Dear colleague,

In a thin-rod model with walls at zero temperature, a silicon slim rod held at fixed voltage has a steady state that is unstable below $T=W/4$, where $W$ is the activation temperature of its conductivity. At fixed current the same state is stable. Below I derive both statements, then follow the effects of wall temperature, series resistance, conductivity prefactor and rod thickness.

\textbf{Model and scales.} The rod has length $L$ and radius $r$, and is uniform along its axis. Its conductivity is $\sigma=\sigma_0e^{-W/T}$. It loses heat through its side surface alone, as a grey radiator of constant emissivity $\varepsilon$. At first I take the walls at zero temperature and the temperature as uniform over the cross-section. With $\sigma_B$ the Stefan--Boltzmann constant and $c$ the constant heat capacity per volume,
\begin{equation}
\pi r^2Lc\,\frac{dT}{dt}=\frac{\pi r^2\sigma_0e^{-W/T}}{L}V^2-2\pi rL\varepsilon\sigma_BT^4 .
\label{balance}
\end{equation}

Length enters the steady state through the field $V/L$. The six quantities $V/L,r,\sigma_0,\varepsilon\sigma_B,W,T$ contain four independent dimensions (voltage, current, length, temperature), so two groups remain. Setting the left side to zero gives their relation:
\begin{equation}
\frac{V}{V_0}=\left(\frac TW\right)^2e^{W/2T},\qquad
V_0=LW^2\sqrt{\frac{2\varepsilon\sigma_B}{r\sigma_0}} .
\label{voltage}
\end{equation}
The current follows from $I=\pi r^2\sigma V/L$:
\begin{equation}
I=\pi r^{3/2}T^2\sqrt{2\varepsilon\sigma_B\sigma_0}\,e^{-W/2T}.
\label{current}
\end{equation}
At fixed $T$, then, $V\propto Lr^{-1/2}$, while $I\propto r^{3/2}$ and is independent of $L$. The current rises monotonically with $T$. The voltage does not, since
\begin{equation}
\frac{d\ln V}{d\ln T}=2-\frac{W}{2T},
\end{equation}
which is negative below $W/4$ and positive above it. The minimum is therefore
\begin{equation}
T_m=\frac W4,\qquad V_m=\frac{e^2}{16}V_0 .
\end{equation}

\textbf{Numbers for your rod.} For intrinsic silicon I set $W=E_g/2k_B$. This assumes a nondegenerate carrier density $\propto T^{3/2}e^{-E_g/2k_BT}$, a mobility $\propto T^{-3/2}$ that cancels the power, and a gap held at its value for 300 K, $E_g=$ 1.12 eV (compiled value, Wing 2021). Then $W=$ 6499 K and $T_m=$ 1625 K. Your 900 K lies below $T_m$, with $W/T=$ 7.22.

I also assume $r=$ 4 mm, $L=$ 2 m, $\varepsilon=$ 0.7, $\sigma_0=$ 20000 S/cm and $c=$ 2 J/(cm$^3$ K). The model rod at 900 K then needs 189 V and 6.94 A, against a minimum voltage of 123 V.

\textbf{Stability, from voltage drive to current drive.} Let a constant resistance $R_s$ stand in series with the rod, whose steady resistance is $R$, and let the total voltage be fixed. Put $b=R_s/R$ and $w=W/T$. Fixed rod voltage is $b=0$; fixed current is $b\to\infty$.

Perturb the local temperature by the fraction $\theta$, with axial mean $\bar\theta$. The local resistivity changes by the fraction $-w\theta$, and the common current by $w\bar\theta/(1+b)$. Local Joule heat is proportional to current squared times resistivity, and radiation changes by $4\theta$, so
\begin{equation}
\tau\frac{d\theta}{dt}=\frac{2w}{1+b}\,\bar\theta-(w+4)\theta,\qquad
\tau=\frac{cr}{2\varepsilon\sigma_BT^3}.
\label{linear}
\end{equation}
A perturbation of zero mean decays at the rate $(w+4)/\tau$; axial heat conduction, with insulated ends, adds to this damping. The uniform perturbation has the rate
\begin{equation}
\gamma=\frac1\tau\left[w\,\frac{1-b}{1+b}-4\right].
\label{gamma}
\end{equation}
At fixed voltage $\gamma=(w-4)/\tau$, which is positive for $T<W/4$. At fixed current $\gamma=-(w+4)/\tau$, which is negative at every temperature. For $w>4$ the crossover between the two drives lies at
\begin{equation}
b_c=\frac{w-4}{w+4},
\label{ballast}
\end{equation}
and larger $b$ stabilises the state. Just below $T_m$, $b_c\simeq(w-4)/8$, so a small series resistance suffices. For $w\gg4$, $b_c\simeq1-8/w$, and the required resistance approaches that of the rod.

In the model rod at 900 K, a disturbance grows by a factor $e$ in 42.9 s at fixed voltage and decays by the same factor in 12.3 s at fixed current. The crossover ratio is $b_c=$ 0.287, or $R_s=$ 7.81 ohm.

The fixed-voltage growth rate is proportional to $WT^2-4T^3$. It vanishes as $T^2$ in the cold limit and linearly at $T_m$. Between these limits it peaks at
\begin{equation}
T=\frac W6,\qquad \gamma_{\max}=\frac{\varepsilon\sigma_BW^3}{54\,cr},
\end{equation}
which is 1083 K for your rod.

\textbf{Near and far from the voltage minimum.} Put $u=T/T_m$ and $v=V/V_m$. Equation~\eqref{voltage} becomes $v=u^2e^{2/u-2}$. Expanding about $u=1$ gives
\begin{equation}
v=1+(u-1)^2-\frac43(u-1)^3+\dots,
\end{equation}
and inversion gives the two steady states just above the minimum voltage:
\begin{equation}
u_\pm=1\pm\sqrt{v-1}+\frac23(v-1)+\dots
\end{equation}
The lower state is unstable and the upper one stable at fixed voltage.

For $v\gg1$, let $y=1/u$, so that $ye^{-y}=1/(e\sqrt v)$. The small root $y$ gives the hot state, and the large root the cold one:
\begin{equation}
u_+= e\sqrt v-1+O(v^{-1/2}),\qquad
u_-\simeq\frac{1}{\ell+\ln\ell},\quad \ell=1+\frac12\ln v .
\end{equation}
The hot temperature thus grows as $\sqrt V$, while the cold one falls logarithmically.

Between the two states Joule heat exceeds radiation, because the applied voltage exceeds the steady one there. An upward disturbance at 900 K and fixed voltage therefore runs to the hot root, at 3390 K. The equations contain no melting, so this is the end point of the model, not a temperature of solid silicon.

The runaway from the cold root to the hot one at fixed voltage can be read from the steady voltage, plotted against temperature for cold walls with $r=$ 4 mm, $L=$ 2 m, $\varepsilon=$ 0.7, $\sigma_0=$ 20000 S/cm and $W=$ 6499 K. The horizontal line at 189 V cuts the curve at 900 K, on the falling, unstable branch, and at 3390 K, on the rising, stable one. Between these crossings the curve lies below the line, so the rod keeps heating until it reaches the hot root.

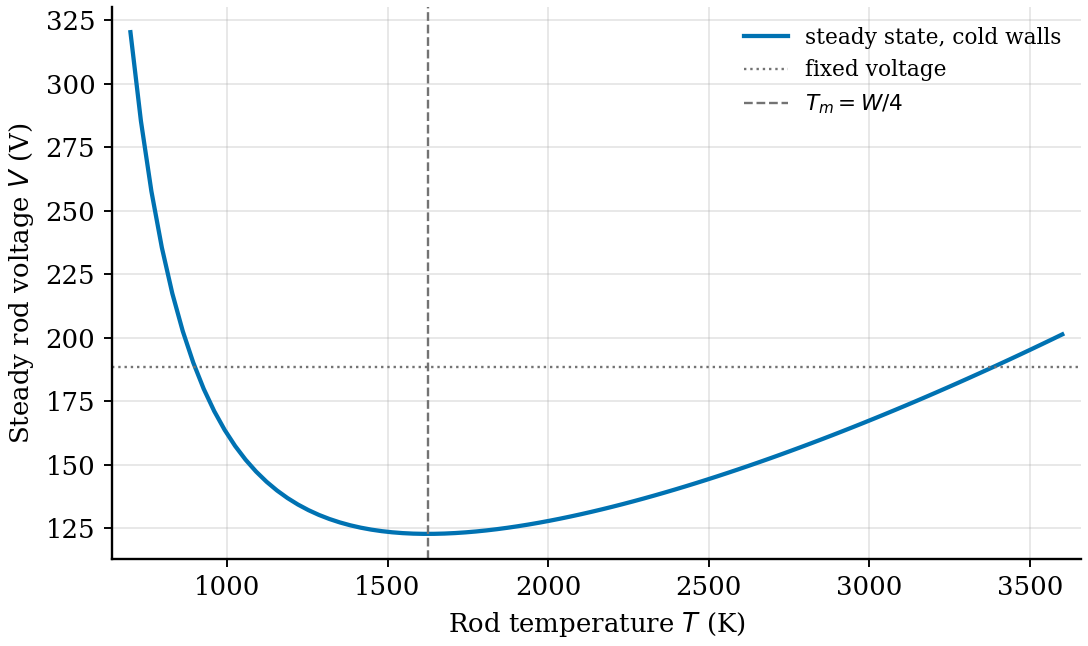

\textbf{Finite wall temperature.} For black surroundings at $T_w$, replace $T^4$ in the radiation term of \eqref{balance} by $T^4-T_w^4$. The steady voltage acquires the factor $\sqrt{1-(T_w/T)^4}$, and its turning points obey
\begin{equation}
\frac WT\left[1-\left(\frac{T_w}{T}\right)^4\right]=4 .
\label{walls}
\end{equation}
At fixed voltage the uniform growth rate is the left side minus 4, divided by $\tau$. The unstable states thus lie between the two roots. Let $A=W/T_w$. For $A\gg1$ the upper root is
\begin{equation}
T_m\simeq\frac W4\left[1-\left(\frac4A\right)^4\right].
\end{equation}
For the lower root, write $T=T_w(1+x)$. Equation~\eqref{walls} then reads $A=1/x+7/2+O(x)$, so
\begin{equation}
T_i\simeq T_w\left(1+\frac1A+\frac{7}{2A^2}\right).
\end{equation}
This root is a voltage maximum, the ignition point. Below it the rod is stable even at fixed voltage.

As $A$ falls, the roots approach each other. They merge where $4T^5/(T^4-T_w^4)$ is least, at $T=5^{1/4}T_w$, which gives
\begin{equation}
A_c=5^{5/4}.
\end{equation}
For $A<A_c$ the voltage rises monotonically and the instability is gone.

With walls at 300 K, your rod has $A=$ 21.7, above $A_c=$ 7.48. The numerical roots of \eqref{walls} are 316.7 K and 1623 K, and 900 K lies between them. If the intrinsic law holds down to the lower root, the model's ignition voltage is 7.97 kV. At 900 K the wall correction changes $\gamma\tau$ from 3.22 to 3.13.

\textbf{Conductivity prefactor.} If the mobility does not cancel the power of $T$, write $\sigma\propto T^pe^{-W/T}$. The logarithmic slope of $\sigma$ is $p+W/T$, and equating it to the radiation slope 4 gives, for cold walls and $p<4$,
\begin{equation}
T_m=\frac{W}{4-p}.
\end{equation}
For $|p|\ll4$ this is $(W/4)(1+p/4)$. For large negative $p$ it tends to $(W/|p|)(1-4/|p|)$. As $p\to4$ from below it diverges, and for $p\ge4$ every steady state is unstable at fixed voltage.

\textbf{Rod thickness.} Let $T$ now denote the surface temperature and $k$ a constant thermal conductivity. To leading order the Joule heat is uniform over the cross-section, and the axis is hotter than the surface by $\Delta T=\varepsilon\sigma_BT^4r/2k$, with a parabolic profile between. The relevant group compares this with the temperature step $T^2/W$ that, to first order, changes $\ln\sigma$ by 1:
\begin{equation}
\beta=\frac{W\Delta T}{T^2}=\frac{\varepsilon\sigma_BrWT^2}{2k}.
\end{equation}
The parabola has a mean of half its height, so the conductance gains the factor $1+\beta/2$ and $V^2$ loses it. Since $\beta\propto T^2$, the minimum obeys $4-W/T-\beta=0$ to first order, or
\begin{equation}
T_m\simeq\frac W4\left(1+\frac{\beta_m}{4}\right),\qquad
\beta_m=\frac{\varepsilon\sigma_BrW^3}{32k}.
\end{equation}
The thin-rod regime is $\beta_m\ll1$. With an assumed $k=$ 30 W/(m K), $\beta_m=$ 0.0454, which raises the surface temperature at the minimum by 1.1 percent. The scale $\beta_m=1$ is reached at a radius of 88 mm.

\textbf{For your warm-up.} At 900 K, control the current, or keep $R_s$ above $b_cR$. In the cold-wall thin-rod model, fixed voltage becomes stable once the rod has passed $W/4$.